Slow gap mode between metal walls: limits and scaling

1. Model

Air (ε = 1) fills |x| < w/2. Outside lies a nonmagnetic metal of local permittivity ε_m = −M(1 − iγ), with M > 0 and γ ≥ 0. The slit is uniform along y, and the mode runs into the depth z as exp(iβz − iωt). Define k₀ = ω/c = 2π/λ, the effective index n = β/k₀, and u = n² − 1. Take γ = 0 until section 6.

With H along the slit, the even bound mode has H_y ∝ cosh κx in air and H_y ∝ exp(−q|x|) in the metal. The wave equation gives κ² = k₀²u and q² = k₀²(u + 1 + M). Continuity of H_y and of E_z ∝ ε⁻¹∂H_y/∂x gives κ tanh(κw/2) = q/M, or

tanh t = (1/M)√[1 + (M + 1)/u],  t = k₀w√u/2.  (1)

As u grows, the left side rises from 0 to 1 and the right side falls from infinity to 1/M. For M > 1 there is one root at each width: the mode is slow (n > 1) and has no cutoff. For M ≤ 1 no root with u > 0 exists.

2. Dimensionless groups

The index depends on k₀w and ε_m; the depth d enters the phase through k₀d. Scaling w, d and λ together at fixed ε_m therefore preserves index and phase.

Introduce the skin depth δ = 1/(k₀√M) and the groups s = δ/w and η = 1/M. Then (1) becomes

u = 2s (t coth t) √[1 + η(1 + u)],  t² = ηu/(4s²).  (2)

3. Large M

As η → 0 at fixed s, both factors after 2s tend to 1:

n² = 1 + 2δ/w.  (3)

For the correction, use t coth t ≈ 1 + t²/3, expand the square root, and insert u = 2s in the small terms:

u = 2s + η(1/3 + s + 2s²) + O(η²).  (4)

Equivalently,

u/(2s) ≈ 1 + 1/(2M) + w/(3w₊) + w₋/(2w),

with w₊ = 2Mδ and w₋ = 2δ/M. So (3) requires M ≫ 1 and w₋ ≪ w ≪ w₊.

4. Extreme widths

Wide slit, t ≫ 1 and t exp(−2t) ≪ M − 1. Squaring (1) gives u = (M + 1)/(M² tanh²t − 1). With tanh²t ≈ 1 − 4exp(−2t),

u ≈ [1 + 4M² exp(−k₀w/√(M − 1))/(M² − 1)]/(M − 1).

The limit n² = M/(M − 1) is the surface plasmon of a single wall. It bounds n² from below, so n diverges as M → 1 from above. For large M the limit u ≈ 1/M meets u = 2s at w = w₊.

Narrow slit, u ≫ M + 1 and u ≫ 1/(M − 1). Now t tends to a = artanh(1/M), and expanding (1) gives t − a ≈ M/[2(M − 1)u]. Hence

n² ≈ [2a/(k₀w)]² + 1 + M/[(M − 1)a].

To leading order β = 2a/w, which contains no k₀ at fixed M: the mode is quasistatic. For large M the leading term is 4ηs², which meets 2s at w = w₋.

5. Extra phase

Define Δφ = k₀d(n − 1), the propagation phase of this mode in excess of that over the same depth of air. Within the range of (3), the two terms of n² are equal at w = 2δ, the geometric mean of w₋ and w₊.

For δ ≪ w ≪ w₊, n ≈ 1 + s, so

Δφ ≈ k₀dδ/w = d/(w√M).  (5)

From (4), the leading relative correction to (5) is −s/2 + η/(6s). Its two terms cancel at k₀w = √3. At fixed k₀w, Δφ vanishes as 1/√M in the perfect-conductor limit.

For w₋ ≪ w ≪ δ,

n ≈ √(2s).

Differentiating (3) gives the local scaling exponent

∂ ln Δφ/∂ ln w = −(n + 1)/(2n),

which runs from −1 for s ≪ 1 to −1/2 for s ≫ 1.

6. Loss

Replace M by M(1 − iγ), keeping Re q > 0. Provided the conditions of (3) hold with |ε_m| in place of M,

u = 2s/√(1 − iγ).

For γ ≪ 1, u ≈ 2s(1 + iγ/2 − 3γ²/8). The phase changes at second order in γ, and Im n ≈ γs/(2n), with n the lossless index. Power decays as exp(−z/L), where

L = 1/(2k₀ Im n) ≈ n/(k₀γs).  (6)

Thus d/L ≈ γΔφ(n + 1)/(2n): a given extra phase costs an attenuation exponent between γΔφ/2 and γΔφ.

For γ ≫ 1, u ≈ 2s exp(iπ/4)[1 − i/(2γ)]/√γ, so Re u and Im u approach equality. The crossover lies at γ ≈ 1.

7. Numbers for a scaled mask

Take w = 80 nm, λ = 1064 nm and d = 400 nm. The gold walls are represented by a model metal with assumed M = 50 and assumed γ = 0.08; the results are the model's.

Then δ = 23.9 nm and s = 0.299. The crossovers are w₋ = 0.958 nm, 2δ = 47.9 nm and w₊ = 2.39 µm. The slit lies within the range of (3), close to the crossover 2δ.

The range w₋ ≪ w ≪ w₊ of the gap law (3) shows in a plot of the lossless n − 1 against slit width, at fixed λ = 1064 nm and M = 50. The root of (1) follows (3) well inside this range, rises above it toward the quasistatic limit in narrower slits, and levels off at the single-wall plasmon value 0.0102 in wider ones. The linear law (5) merges with (3) for w ≫ δ, but overestimates n − 1 increasingly as the slit narrows past 2δ = 47.9 nm.

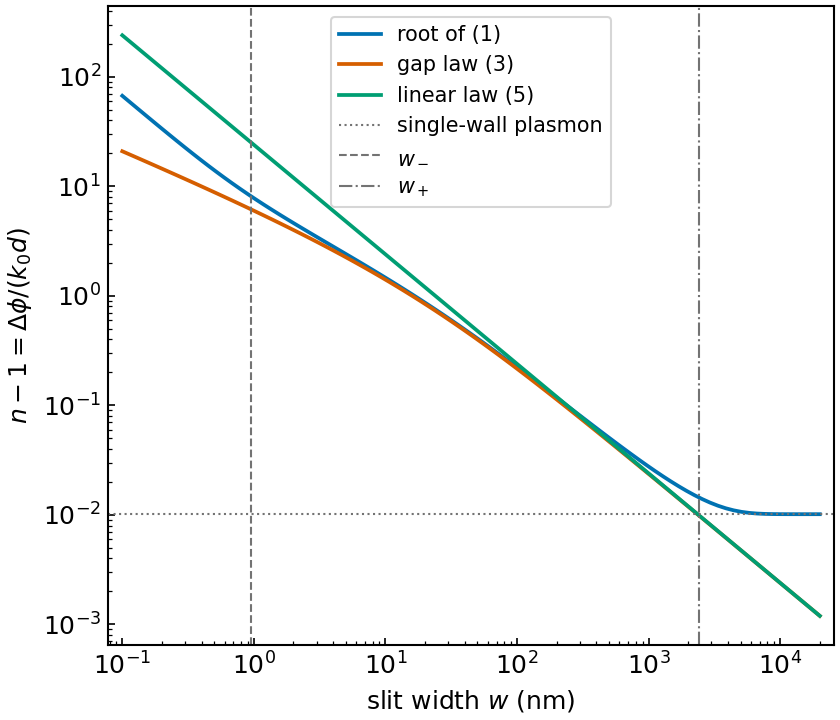

Lossless results:

Method | n | Δφ (degrees)
Root of (1) | 1.2709 | 36.7
Corrected law (4) | 1.2708 | 36.7
Gap law (3) | 1.2644 | 35.8
Linear law (5) | 1.2994 | 40.5

The linear law overestimates the phase by 10%, and (3) underestimates it by 2.4%. The local exponent from (3) is −0.90.

Values of n − 1 at other widths:

w (nm) | Root of (1) | Gap law (3) | Linear law (5)
10 | 1.47 | 1.41 | 2.39
300 | 0.0810 | 0.0769 | 0.0798
5000 | 0.0107 | 0.00478 | 0.00479

With loss, (6) gives L = 8.94 µm for the 80 nm slit. Expanding (1) about its lossless root to first order in γ gives L = 8.33 µm, so the mode keeps 95% of its power over the depth d.

By section 2, these indices and phases carry over at λ = 193 nm to a slit 14.5 nm wide and 72.6 nm deep, provided its walls have the same ε_m at that wavelength.